STUDENT: My copper etch runs in cycles. A Cl₂ plasma turns the surface into chloride, then a hydrogen plasma clears the chloride. Each cycle also spends 10 s on neither job. You tell me to chlorinate for 10 s as well, however fast the hydrogen step is. Why should the speed of removal not matter?

LECTURER: It matters for the etch rate you reach. It drops out of the best chlorination time. Let me state the model first, because the claim follows from its premises.

Premise 1. Each cycle starts on bare copper. Chlorination for a time t consumes copper to the depth x = a√t, with a constant a > 0.

Premise 2. The hydrogen step clears all the chloride, consumes no further copper, and ends when the copper is bare. Its duration is proportional to x. I write it as x/v, with a constant v > 0.

Premise 3. Each cycle has a fixed dead time t₀ > 0, in which no copper is consumed and no chloride is removed.

STUDENT: Is x the thickness of the chloride or of the copper that went into it?

LECTURER: Of the copper. The removal rate v is counted the same way, as depth of consumed copper cleared per unit time. Suppose the chloride layer has thickness gx, with g constant, and the plasma thins it at a rate w. Clearing then takes gx/w, so v = w/g.

With b = a/v, the removal time is b√t. The whole cycle lasts

C(t) = t + b√t + t₀,

and the mean etch rate, copper depth per cycle divided by cycle time, is

R(t) = a√t / (t + b√t + t₀).

The claim is that R is greatest at t = t₀, and that its greatest value is

Rmax = a / (2√t₀ + b).

STUDENT: The copper is consumed fastest at the start of chlorination, since a√t flattens with time. Why not stop much earlier and run more cycles?

LECTURER: Because each extra cycle costs another t₀. The cycle lasts longer than t₀, so R(t) < a√t/t₀, and that bound goes to zero as t goes to zero. At the other end, the cycle lasts longer than t, so R(t) < a/√t, which goes to zero as t grows without limit. The best time lies between, and I'll find it in two ways.

FIRST DERIVATION: COMPLETING A SQUARE

LECTURER: Instead of depth per time, look at time per depth. Since R is positive, making R as large as possible is the same as making 1/R as small as possible. Divide the cycle time by the depth, term by term:

1/R = (t + b√t + t₀)/(a√t) = (1/a)(√t + b + t₀/√t).

STUDENT: So the removal term has become b/a, with no t in it.

LECTURER: And b/a = 1/v. Clearing one unit of copper depth takes the time 1/v, whether the depth comes in thin slices or thick ones. This is where the removal rate leaves the choice of t.

STUDENT: The other two terms pull in opposite directions. How do you settle the contest without a derivative?

LECTURER: By a square. Expand

(√t − √t₀)² = t − 2√t√t₀ + t₀

and divide by √t:

(√t − √t₀)²/√t = √t − 2√t₀ + t₀/√t.

Hence

√t + t₀/√t = 2√t₀ + (√t − √t₀)²/√t.

Put this into the time per depth:

1/R = (2√t₀ + b)/a + (√t − √t₀)²/(a√t).

The first part does not contain t. The second is never negative, and it vanishes if and only if t = t₀. So 1/R has its least value, (2√t₀ + b)/a, at t = t₀ and nowhere else. Inverting gives

Rmax = a/(2√t₀ + b).

STUDENT: That compares recipes in which all cycles are alike. Could I beat it by mixing long and short chlorinations?

LECTURER: No, and the same line proves it. Let cycle number i remove the depth xᵢ in the time Cᵢ. The identity says Cᵢ/xᵢ ≥ 1/Rmax, so Cᵢ ≥ xᵢ/Rmax. Add this over all cycles:

total time ≥ (total depth)/Rmax.

The mean rate of any mixture is therefore at most Rmax. Equality requires every cycle to have t = t₀.

SECOND DERIVATION: MARGINAL RATE AGAINST MEAN RATE

STUDENT: A square that appears at the right moment looks like a trick to me. Can I get there by asking whether one more second of chlorination pays?

LECTURER: Yes, and we'll start again from the depth D(t) = a√t and the cycle time C(t) = t + b√t + t₀. Lengthen chlorination by a small dt. The depth gained is

dD = a dt/(2√t).

What does it cost?

STUDENT: The time dt itself.

LECTURER: Plus the time to clear the extra chloride. Altogether

dC = (1 + b/(2√t)) dt.

The extra depth per extra time is the marginal rate,

m(t) = dD/dC = [a/(2√t)] / [1 + b/(2√t)] = a/(2√t + b).

Now connect it with the mean rate R = D/C. The quotient rule, with primes for derivatives with respect to t, gives

R′ = D′/C − DC′/C² = (C′/C)(D′/C′ − D/C) = (C′/C)(m − R).

Both C and C′ are positive. So R rises while the marginal rate exceeds the mean rate, and falls while the marginal rate is below it.

STUDENT: Then I compare

m = a/(2√t + b) with R = a√t/(t + b√t + t₀).

LECTURER: Both are positive, so m > R is equivalent to

t + b√t + t₀ > √t(2√t + b) = 2t + b√t.

STUDENT: The terms b√t cancel, and t₀ > t is left.

LECTURER: That is the whole decision. For t < t₀ another moment of chlorination raises the mean rate. For t > t₀ it lowers it. Writing the derivative out confirms the sign:

R′(t) = a(t₀ − t) / (2√t (t + b√t + t₀)²).

The mean rate rises all the way up to t₀ and falls all the way after it, so t₀ is the single maximum over all t > 0. Its value follows by substitution:

R(t₀) = a√t₀/(2t₀ + b√t₀) = a/(2√t₀ + b).

STUDENT: And m(t₀) is the same expression.

LECTURER: As it must be, since R′ = 0 requires m = R.

STUDENT: I'm still uneasy about the cancellation. If removal is slow, each extra bit of chloride is expensive to clear. Shouldn't that tell me to stop sooner?

LECTURER: Slow removal lowers the marginal rate, but it lowers the mean rate too. In time per depth, the marginal figure is 1/m = 2√t/a + 1/v and the mean figure is 1/R = (√t + t₀/√t)/a + 1/v. The same 1/v stands in both, so it cannot change which of the two is larger.

WHAT EACH ROUTE ASSUMES

STUDENT: Do the two routes rest on the same ground?

LECTURER: They share the three premises: the square-root law from bare copper, complete removal in a time proportional to depth, and a fixed dead time. Beyond that they differ.

The first route uses algebra of positive numbers. It needs no derivative, and t need not vary continuously. If your controller accepts a list of settings and t₀ is on the list, t₀ wins. If t₀ is missing, the best setting is the one with the smallest (√t − √t₀)²/√t.

The second route assumes that t can be varied continuously over an interval containing t₀, and that depth and cycle time are differentiable there. It also uses C′ > 0, which holds here because both terms of C′ are positive. The condition m = R by itself would give a stationary point. The sign of m − R on either side makes it a maximum.

STUDENT: Which premise carries which part of the claim?

LECTURER: Replace a√t by a general positive depth f(t) and keep the other premises. Then

1/R = 1/v + (t + t₀)/f(t).

The removal rate still drops out of the choice of t. So that part rests on proportional removal and not on the square root. Among power laws, the value t = t₀ does need the square root. Take f = At^p with A > 0 and 0 < p < 1. The logarithm of (t + t₀)/t^p has the derivative

1/(t + t₀) − p/t = [(1 − p)t − pt₀] / [t(t + t₀)].

It is negative before t = pt₀/(1 − p) and positive after, so the best time is pt₀/(1 − p). This equals t₀ if and only if p = 1 − p, that is, p = 1/2. For p = 1/3 it is t₀/2.

STUDENT: Suppose the hydrogen plasma needs a fixed delay δ before it starts to clear anything. Then removal time is no longer proportional to depth.

LECTURER: The removal time becomes δ + x/v, and the cycle time becomes t + b√t + (t₀ + δ). That is the old formula with t₀ + δ in place of t₀. The best chlorination time is then t₀ + δ. A fixed delay counts as dead time, whichever step it sits in.

NUMBERS FOR THE COPPER CYCLE

STUDENT: Let me see it with numbers, and with two removal rates, so that I can catch you out.

LECTURER: The dead time is 10 s. For the model I assume a² = 25 nm²/s, so a = 5 nm/√s. I also assume two removal rates, a slow one of 1 nm/s and a fast one of 4 nm/s. The rates that follow belong to this model.

At t = t₀ each cycle consumes a√t₀ = 15.8 nm of copper. With slow removal, b = 5 √s, clearing takes 15.8 s and the cycle lasts 35.8 s. With fast removal, b = 1.25 √s, clearing takes 3.95 s and the cycle lasts 24.0 s.

Here are the mean rates for three chlorination times:

t = 5.0 s: slow removal 0.427 nm/s, fast removal 0.628 nm/s
t = 10 s: slow removal 0.442 nm/s, fast removal 0.660 nm/s
t = 20 s: slow removal 0.427 nm/s, fast removal 0.628 nm/s

STUDENT: The middle line wins in both columns. But the first and last lines agree. Is that an accident of your parameters?

LECTURER: No. The time t enters R through √t + t₀/√t. Replace t by t₀²/t and the two terms change places, so R stays the same. Half of t₀ and twice t₀ are such a pair.

Both curves peak at the same chlorination time, t = t₀, and on a logarithmic time axis each falls off equally on either side. They show the mean rate R against t for removal at 1 nm/s and 4 nm/s, with t₀ = 10 s and a = 5 nm/√s held fixed. Faster removal lifts the curve but leaves its peak at the same t.

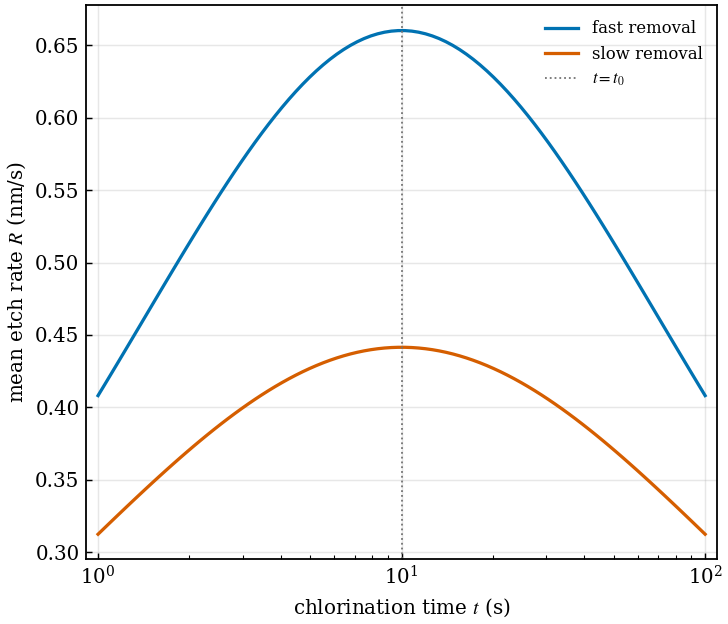

STUDENT: Then how much do I lose by being wrong by a factor of two?

LECTURER: In this model, 3.3 percent of the greatest rate with slow removal and 4.8 percent with fast removal. The lost fraction is

1 − R/Rmax = (√t + t₀/√t − 2√t₀) / (√t + b + t₀/√t).

The numerator does not contain b and the denominator grows with b. So for a given wrong t, faster removal, which means smaller b, makes the lost fraction larger.

STUDENT: And if I put all my effort into the hydrogen step?

LECTURER: Write the greatest rate as

1/Rmax = 2√t₀/a + 1/v.

The first term stays however large v becomes, so Rmax remains below a/(2√t₀), which is 0.791 nm/s here. Going from slow to fast removal multiplies v by 4.0 and Rmax by 1.50.

A FILM OF FIXED THICKNESS

STUDENT: One last objection. My copper film is 100 nm thick. That is 6.32 of your best slices, and I can't run a fraction of a cycle.

LECTURER: Then choose the number of cycles n. Let the film thickness be H and the depths x₁ to xₙ, with sum H. Chlorination to depth xᵢ takes xᵢ²/a², so the total time, with the dead time counted in every cycle, is

T = nt₀ + (x₁² + … + xₙ²)/a² + H/v.

For fixed n, the sum of squares equals H²/n plus the sum of the squares (xᵢ − H/n)². It is least when all depths equal H/n. That leaves

T(n) = nt₀ + H²/(a²n) + H/v.

Adding one cycle changes the total by

T(n + 1) − T(n) = t₀ − H²/(a²n(n + 1)).

This difference increases with n. Once it is no longer negative, further cycles cannot shorten the run. So a best n is the smallest whole number with n(n + 1) ≥ H²/(a²t₀).

STUDENT: The removal rate is gone again.

LECTURER: Because H/v is the same for every n. Here H²/(a²t₀) = 40, which gives n = 6. Each chlorination lasts H²/(a²n²) = 11.1 s. With slow removal the film takes 226.7 s. The bound from the first derivation, H/Rmax, is 226.5 s.

STUDENT: So whole cycles move me off t₀, and the total stays above the bound.

LECTURER: Yes. Equality in that bound needs t = t₀ in every cycle, and that requires H to be a whole multiple of a√t₀.